# Three-level charge pumping: emission transient and saturation

## Model and conventions

An n-channel transistor on p-type silicon has its source, drain and substrate at the same potential. Its gate, of area $A$, is driven at frequency $f$ through three levels: a high level that inverts the surface, an intermediate **step** held for a time $t$, and a low level that accumulates holes. The pumped current $I_{cp}$ is the average net current of holes from the substrate into the interface traps, counted positive.

Electron energies increase upward from the valence-band edge $E_v$ to the conduction-band edge $E_c$, both taken at the interface. The trap density per unit area and unit energy is $D_{it}(E)$, the elementary charge is $q>0$, and the thermal energy is $kT$. The probability that a trap holds an electron is $\theta$. The results hold under five premises.

1. The traps are independent and hold zero or one electron, with degeneracy factor 1. Their electron capture cross-section $\sigma$ does not depend on energy. The free carriers are nondegenerate.
2. The high level fills every trap. When it ends, the free channel electrons return to source and drain without recombining. The edges into and out of the step are so short that no trap changes its state during them.
3. On the step the traps exchange electrons with the conduction band alone. The gate sets the Fermi level $E_F$ of the free carriers at the interface, in the upper half of the gap. This level is uniform along the channel and constant during the step, so the model leaves out the action of trapped charge on the surface potential.
4. From the start of the low level until electrons re-enter the channel, the traps exchange carriers with the valence band alone. The low level lasts long enough to erase the earlier occupancy. This phase therefore ends with an occupancy $\theta_r(E)$ that depends on neither $t$ nor $E_F$.
5. The time $t$ is varied at fixed $f$ and $T$. The energies probed lie many $kT$ inside the gap, and integrals for changes of the current are extended over the whole energy axis.

## Problem 1. One trap on the step

Find the occupancy of a trap at energy $E$ after a time $t$ on the step.

**Solution.** Let $v$ be the thermal velocity of the electrons and $N_c$ the effective density of states of the conduction band. The electron density at the interface is $n_s=N_c\exp[-(E_c-E_F)/kT]$. An empty trap captures at the rate $\sigma v n_s$ and a full one emits at a rate $e_n(E)$, so

$$\frac{d\theta}{dt}=\sigma v n_s(1-\theta)-e_n\theta .$$

In equilibrium the right side vanishes and $\theta$ is the Fermi function,

$$\theta_0=\frac{1}{1+e^{x}},\qquad x=\frac{E-E_F}{kT}.$$

This condition of detailed balance gives $e_n=\sigma v n_s e^{x}$, that is,

$$e_n(E)=\nu\exp\left(-\frac{E_c-E}{kT}\right),\qquad \nu=\sigma vN_c. \tag{1}$$

The capture rate is the same for all traps and equals the emission rate of a trap at $E_F$. It defines a time $\tau_F$ and a reduced step duration $s$:

$$\frac{1}{\tau_F}=\sigma v n_s=e_n(E_F),\qquad s=\frac{t}{\tau_F}. \tag{2}$$

> **Predict.** The emission rate falls exponentially with depth below $E_c$. Does the time a trap needs to reach equilibrium grow without limit as well?

In the reduced variables the rate equation reads $d\theta/ds=1-(1+e^x)\theta$. Its solution with $\theta=1$ at $s=0$ is

$$\theta(x,s)=\frac{1}{1+e^x}+\frac{e^x}{1+e^x}\exp\left[-s(1+e^x)\right]. \tag{3}$$

The relaxation rate is $(1+e^x)/\tau_F$, the sum of the capture and emission rates. No trap has a relaxation time longer than $\tau_F$, because capture keeps acting where emission is slow.

## Problem 2. From occupancy to current

Express $I_{cp}$ through the occupancy at the end of the step, and separate the part that depends on $t$.

**Solution.** Follow the electrons that are trapped at the high level.

> **Predict.** Some of them are emitted on the step. Does that raise or lower the substrate current?

An emitted electron returns to source or drain and consumes no hole, so emission lowers the current. The electrons that remain are handed to the valence-band phase, which takes the occupancy from $\theta$ to $\theta_r$. Each trap thus draws, on average, a net number $\theta-\theta_r$ of holes from the substrate per cycle. Summing over the traps and multiplying by $qf$ gives

$$I_{cp}=qAf\int D_{it}(E)\,[\theta(E,t)-\theta_r(E)]\,dE. \tag{4}$$

By premise 4, the term with $\theta_r$ drops out of every derivative with respect to $t$ or $E_F$. For $s\to\infty$, Eq. (3) tends to $\theta_0$, and the current tends to the **saturated current**

$$I_{sat}=qAf\int D_{it}(E)\,[\theta_0-\theta_r]\,dE. \tag{5}$$

Subtracting Eq. (5) from Eq. (4), with $dE=kT\,dx$, leaves

$$I_{cp}-I_{sat}=qAfkT\int_{-\infty}^{\infty}D_{it}(E_F+kTx)\,\frac{e^x}{1+e^x}\,e^{-s(1+e^x)}\,dx. \tag{6}$$

The integrand is positive and decreases with $s$, so the current approaches its plateau from above.

## Problem 3. The emission boundary

Find $dI_{cp}/d\ln t$ for an arbitrary trap spectrum, and identify the traps that set it.

**Solution.** Define the **emission boundary** $E_{em}$ as the energy whose emission time equals the step duration, $e_n(E_{em})\,t=1$. Equations (1) and (2) give

$$E_{em}(t)=E_c-kT\ln(\nu t)=E_F-kT\ln s. \tag{7}$$

The boundary moves down by $kT$ per unit of $\ln t$ and reaches $E_F$ at $t=\tau_F$.

> **Predict.** Suppose that the traps above the boundary are empty and those below it are full. How much current is lost per unit of $\ln t$?

The boundary would sweep over $AkTD_{it}$ traps, so the loss would be $qAfkTD_{it}$. To find the loss without assuming a sharp boundary, differentiate Eq. (3):

$$\frac{\partial\theta}{\partial\ln t}=s\frac{\partial\theta}{\partial s}=-e^{-s}\,(se^x)\exp(-se^x).$$

Put $y=(E-E_{em})/kT=x+\ln s$, so that $se^x=e^y$. Equation (4) then gives

$$\frac{dI_{cp}}{d\ln t}=-qAfkT\,e^{-t/\tau_F}\,\bar D_{em}, \tag{8}$$

$$\bar D_{em}=\int_{-\infty}^{\infty}D_{it}(E_{em}+kTy)\,K(y)\,dy,\qquad K(y)=e^{y}\exp(-e^{y}).$$

The substitution $u=e^y$ turns $K\,dy$ into $e^{-u}du$. Hence $K$ has unit area, and $\bar D_{em}$ is an average of the spectrum around the boundary. The mean of $y$ is $\int_0^\infty e^{-u}\ln u\,du=-\gamma$, where $\gamma$ = 0.5772 is Euler's constant. For a spectrum linear in energy it follows that $\bar D_{em}=D_{it}(E_{em}-\gamma kT)$.

> **Predict.** Which factor of Eq. (8) depends on the step level?

Since $E_{em}=E_c-kT\ln(\nu t)$ does not contain $E_F$, the whole dependence sits in

$$e^{-t/\tau_F}=\exp\left[-\exp\left(\frac{E_F-E_{em}}{kT}\right)\right].$$

This factor is 0.951 when the boundary is $3kT$ above $E_F$ and 0.368 when it is at $E_F$. It has dropped to 1.9 × 10⁻⁹ when the boundary is $3kT$ below $E_F$. The current therefore falls by $qAfkT\bar D_{em}$ per unit of $\ln t$ while the boundary is several $kT$ above the step Fermi level, and the fall dies out as the boundary passes that level.

## Problem 4. The whole transient for a flat spectrum

For a constant $D_{it}=D$, find $I_{cp}(t)$. Show how a plot against $\ln t$ yields both $D$ and $\sigma$.

**Solution.** In Eq. (6) substitute $w=1+e^x$, for which $e^x\,dx/(1+e^x)=dw/w$. The result is an exponential integral:

$$I_{cp}=I_{sat}+S\,\mathrm{E}_1(s),\qquad S=qAfkTD,\qquad \mathrm{E}_1(s)=\int_1^\infty\frac{e^{-sw}}{w}\,dw. \tag{9}$$

Its derivative with respect to $\ln t$ is $-Se^{-s}$, in agreement with Eq. (8). For $s\ll1$ the expansion $\mathrm{E}_1(s)=-\gamma-\ln s+O(s)$ gives a straight line in $\ln t$:

$$I_{cp}\simeq I_{sat}-S\left(\gamma+\ln\frac{t}{\tau_F}\right). \tag{10}$$

The slope of this line gives $D=S/(qAfkT)$ without a value for $\sigma$.

> **Predict.** Extend the line until it meets the plateau. Does the intersection lie before, at or after $\tau_F$?

The bracket in Eq. (10) vanishes at the knee time

$$t_k=e^{-\gamma}\tau_F,$$

which is 0.561 times $\tau_F$. The knee comes before $\tau_F$ because the window $K$ has its mean $\gamma kT$ below the boundary, and this mean reaches $E_F$ first. With $E_c-E_F$, $v$ and $N_c$ known, Eqs. (1) and (2) turn the knee time into a cross-section:

$$\sigma=\frac{e^{-\gamma}}{vN_ct_k}\exp\left(\frac{E_c-E_F}{kT}\right).$$

## Problem 5. The plateau as a function of the step level

Find $dI_{sat}/dE_F$ for an arbitrary spectrum. For a flat spectrum, compare the transients recorded at different step levels.

**Solution.** In Eq. (5) the step level enters through $\theta_0$.

> **Predict.** Does the plateau rise or fall when $E_F$ moves toward $E_c$? Does its derivative contain $\sigma$?

A higher $E_F$ keeps more traps full at the end of the step, so the plateau rises. The Fermi function contains no rate, so $\sigma$ does not appear. Explicitly,

$$\frac{\partial\theta_0}{\partial E_F}=\frac{G(x)}{kT},\qquad G(x)=\frac{e^x}{(1+e^x)^2}=\frac{1}{4\cosh^2(x/2)},$$

and therefore

$$\frac{dI_{sat}}{dE_F}=qAf\,\bar D_F,\qquad \bar D_F=\int_{-\infty}^{\infty}D_{it}(E_F+kTx)\,G(x)\,dx. \tag{11}$$

Because $G=-d\theta_0/dx$, it has unit area. It is also even, so a term of $D_{it}$ that is linear in $E-E_F$ contributes nothing. For a spectrum that is constant or linear across this thermal window,

$$\frac{dI_{sat}}{dE_F}=qAf\,D_{it}(E_F). \tag{12}$$

> **Predict.** For a flat spectrum, does a change of $E_F$ shift the early straight line as well as the plateau?

Integrating Eq. (12) gives $I_{sat}=qAfD\,E_F+C$, with a constant $C$. Insert this into Eq. (10) and use $kT\ln s=E_F-E_{em}$ from Eq. (7). The Fermi level cancels:

$$I_{cp}\simeq qAfD\,(E_{em}-\gamma kT)+C\qquad(t\ll\tau_F).$$

The transients for all step levels start along one common line. Each leaves it for its own plateau when $E_{em}-\gamma kT$ approaches its own $E_F$. A higher step level gives an earlier knee and a higher plateau.

Two transients from Eq. (9) start along the same straight line in the figure and level off at different plateaus, each of which meets the line at its knee time $t_k$. They belong to the unstressed model device of Problem 7 at $T$ = 300 K, with an assumed $D$ = 2 × 10¹⁰ cm⁻² eV⁻¹ and $\sigma$ = 10⁻¹⁶ cm², and the current is measured from the lower plateau. Raising $E_F$ by $\delta$ = 0.05 eV from the level $E_0$, which lies 0.35 eV below $E_c$, moves the knee from 14.2 µs to 2.05 µs and lifts the plateau by 0.160 pA.

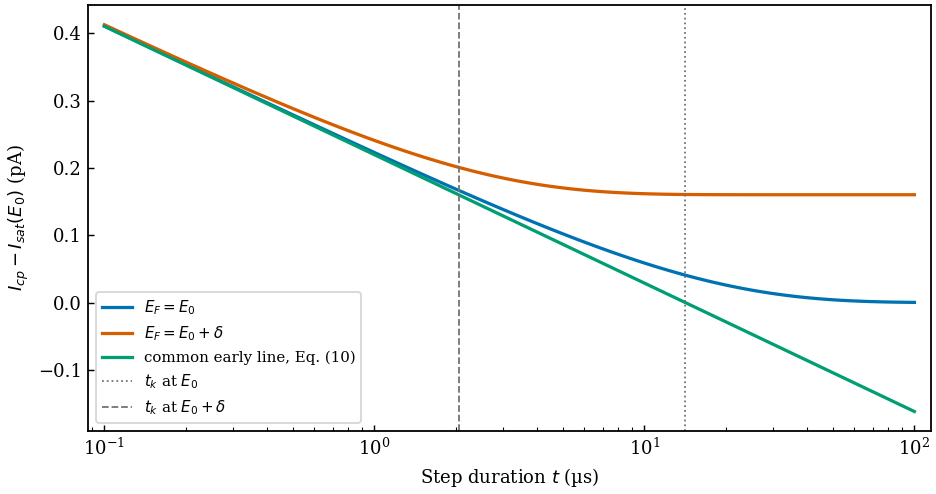

## Problem 6. A spectrum that rises toward the band edge

Take $D_{it}(E)=D_{it}(E_0)\exp[(E-E_0)/E_s]$, where $E_0$ is a reference energy and $a=kT/E_s$ lies between 0 and 1. Find the two averages, the transient, and the change of the plateau when $E_F$ is raised from $E_0$ to $E_0+\delta$.

**Solution.** A displacement by $kTy$ multiplies this spectrum by $e^{ay}$, so each average is the central value times a number.

> **Predict.** Are $\bar D_{em}$ and $\bar D_F$ above or below the values $D_{it}(E_{em})$ and $D_{it}(E_F)$?

With $u=e^y$ in the first average and $u=e^x$ in the second,

$$\frac{\bar D_{em}}{D_{it}(E_{em})}=\int_0^\infty u^ae^{-u}\,du=\Gamma(1+a),$$

$$\frac{\bar D_F}{D_{it}(E_F)}=\int_0^\infty\frac{u^a\,du}{(1+u)^2}=\frac{\pi a}{\sin\pi a}\equiv B.$$

The second integral is the beta function $\Gamma(1+a)\Gamma(1-a)$, evaluated with Euler's reflection formula. The gamma function is convex and equals 1 at the arguments 1 and 2, so $\Gamma(1+a)<1$. Since $\sin\pi a<\pi a$, we have $B>1$. The transient thus reads low and the plateau reads high, and both factors tend to 1 as $a\to0$.

Equation (7) gives $D_{it}(E_{em})=D_{it}(E_F)\,s^{-a}$, and Eq. (8) becomes

$$-\frac{dI_{cp}}{d\ln t}=qAfkT\,D_{it}(E_F)\,\Gamma(1+a)\,s^{-a}e^{-s}. \tag{13}$$

Integrating over $\ln t$ from the given time to infinity yields

$$I_{cp}-I_{sat}=qAfkT\,D_{it}(E_F)\,\Gamma(1+a)\,\Gamma(-a,s), \tag{14}$$

where $\Gamma(-a,s)=\int_s^\infty u^{-a-1}e^{-u}\,du$ is the upper incomplete gamma function. At $a=0$ this reduces to Eq. (9). Integrating Eq. (11) over $E_F$ gives the change of the plateau:

$$I_{sat}(E_0+\delta)-I_{sat}(E_0)=qAf\,B\,E_s\,D_{it}(E_0)\left(e^{\delta/E_s}-1\right). \tag{15}$$

## Problem 7. A silicon transistor before and after hot-carrier stress

A transistor of width $W$ = 100 µm and channel length $L$ = 1 µm is pumped at $f$ = 1 kHz and $T$ = 300 K. The longest step lasts 500 µs. The first step level $E_0$ lies 0.35 eV below $E_c$, and a second one lies $\delta$ = 0.05 eV higher. The silicon band gap is 1.12 eV (compiled value at 300 K, Wing 2021).

The following parameters are assumed, and the results are those of this model device.

- The electron parameters are $\sigma$ = 10⁻¹⁶ cm², $v$ = 10⁷ cm/s and $N_c$ = 3 × 10¹⁹ cm⁻³. The hole counterpart of $\nu$ is $\nu_p$ = 10¹¹ s⁻¹.
- Before stress the spectrum is flat, with $D$ = 2 × 10¹⁰ cm⁻² eV⁻¹.
- The stress adds traps in a strip of length $\ell$ = 0.1 µm next to the drain. Their density $\Delta D(E)$ has the exponential form of Problem 6, with $\Delta D(E_0)$ = 5 × 10¹¹ cm⁻² eV⁻¹ and $E_s$ = 0.1 eV.
- The added traps have the same capture parameters as the original ones. The stress changes neither the original traps nor $E_F$ and $\theta_r$.

(a) Check that the longest step reaches saturation and that hole exchange on the step is small. (b) Compute the transient at $E_F=E_0$ before stress, and the current $\Delta I$ that the stress adds. (c) Compute the plateau changes between the two step levels.

**Solution.** (a) Here $kT$ = 25.9 meV and $\nu$ = 3.00 × 10¹⁰ s⁻¹. Equation (2) gives $\tau_F$ = 25.3 µs at the first level and 3.65 µs at the second. Even at the first, slower level, the longest step has $s$ = 19.8, and the factor $e^{-s}$ is 2.6 × 10⁻⁹.

A full trap captures holes at the rate $r_p=\nu_p\exp[-(E_F-E_v)/kT]$. By detailed balance an empty trap emits holes at the rate $r_pe^{-x}$. The empty fraction obeys $1-\theta\le1-\theta_0<e^x$, so neither hole flow exceeds $r_p$ per trap. At the first level, where $r_p$ is larger, $E_F-E_v$ = 0.77 eV. Each flow then transfers at most 5.8 × 10⁻⁶ holes per trap during the longest step, which supports premise 3.

(b) Equation (4) is linear in the trap density, so the original and added traps contribute separately. The original traps occupy the area $WL$ and follow Eq. (9), with $S$ = 0.0828 pA and a knee at $t_k$ = 14.2 µs. The added traps occupy the area $W\ell$ and follow Eqs. (13) and (14), with $a$ = 0.259 and $\Gamma(1+a)$ = 0.905. Write $R=-d\Delta I/d\ln t$ for their rate of fall.

> **Predict.** Will $\Delta I$ follow a straight line in $\ln t$ at early times, as the current before stress does?

| $t$ (µs) | $E_c-E_{em}$ (eV) | $I_{cp}-I_{sat}$ before stress (pA) | $\Delta I-\Delta I_{sat}$ (pA) | $R$ (pA) |
|---|---|---|---|---|
| 0.1 | 0.207 | 0.411 | 2.14 | 0.7800 |
| 1 | 0.267 | 0.223 | 0.797 | 0.4150 |
| 10 | 0.326 | 0.0588 | 0.142 | 0.1603 |
| 100 | 0.386 | 3.30 × 10⁻⁴ | 4.99 × 10⁻⁴ | 0.002510 |

It will not. Between the first two times the slope before stress is multiplied by 0.965, whereas $R$ is multiplied by 0.532, because the boundary moves into a thinner part of the added spectrum. In the last row the boundary has passed $E_F$, and both contributions are close to their plateaus.

(c) Before stress, Eq. (12) gives a plateau change $qWLfD\delta$ = 0.160 pA. For the added traps $B$ = 1.12, and Eq. (15) gives a further change $P$ = 0.582 pA.

## Problem 8. Recovering the damage from the currents

Treat the slopes $R_1,R_2,R_3$ at the first three times $t_1,t_2,t_3$ of the table, and the plateau change $P$, as readings. With $W$, $L$, $f$, $T$, $v$, $N_c$ and the step levels known, and an exponential spectrum presumed, recover the parameters of the added traps.

**Solution.** The unknowns are $\sigma$, $E_s$, $\ell$ and $\Delta D(E_0)$.

> **Predict.** Can these readings, or further ones of the same kind, determine all four?

Equations (13) to (15) contain $\ell$ and $\Delta D(E_0)$ through the product $\Lambda=\ell\,\Delta D(E_0)$. The currents can therefore determine $\sigma$, $E_s$ and $\Lambda$, but cannot separate the two factors of $\Lambda$.

By Eq. (13), $\ln R=\text{const}-a\ln t-t/\tau_F$. The three times have equal ratios, so the second difference of $\ln R$ removes the term in $\ln t$:

$$\tau_F=\frac{t_1-2t_2+t_3}{\ln[R_2^2/(R_1R_3)]},\qquad a=\frac{\ln(R_1/R_2)-(t_2-t_1)/\tau_F}{\ln(t_2/t_1)}.$$

The unrounded readings give $\tau_F$ = 25.3 µs and $a$ = 0.259. Hence $E_s=kT/a$ = 0.100 eV, and

$$\sigma=\frac{\exp[(E_c-E_0)/kT]}{vN_c\tau_F}$$

equals 1.00 × 10⁻¹⁶ cm². The transient and the plateau each supply the product $\Lambda$:

$$\Lambda=\frac{R_1\,(t_1/\tau_F)^a\,e^{t_1/\tau_F}}{qWfkT\,\Gamma(1+a)},\qquad \Lambda=\frac{P}{qWfBE_s\,(e^{\delta/E_s}-1)}.$$

These give 500 and 500 traps per eV and per µm of gate width, in agreement with each other and with the input.

> **Predict.** How far off are the densities if the rules for a flat spectrum are applied directly?

The early slope gives $R_1/(qWfkT)$ = 1880 µm⁻¹ eV⁻¹. This is $\ell\,\Delta D(E_{em})$ multiplied by $\Gamma(1+a)\,e^{-t_1/\tau_F}$ = 0.901. The plateau change gives $P/(qWf\delta)$ = 726 µm⁻¹ eV⁻¹. With $z=\delta/(2E_s)$, Eq. (15) shows this to be the midpoint value $\ell\,\Delta D(E_0+\delta/2)$ multiplied by $B\sinh z/z$ = 1.13.

Converting $\Lambda$ to a density per area requires a length. Dividing by the channel length gives the channel average of the added density at $E_0$, 5.00 × 10¹⁰ cm⁻² eV⁻¹. Dividing by the assumed strip length gives the local density next to the drain, 5.00 × 10¹¹ cm⁻² eV⁻¹, which is 25 times the density before stress.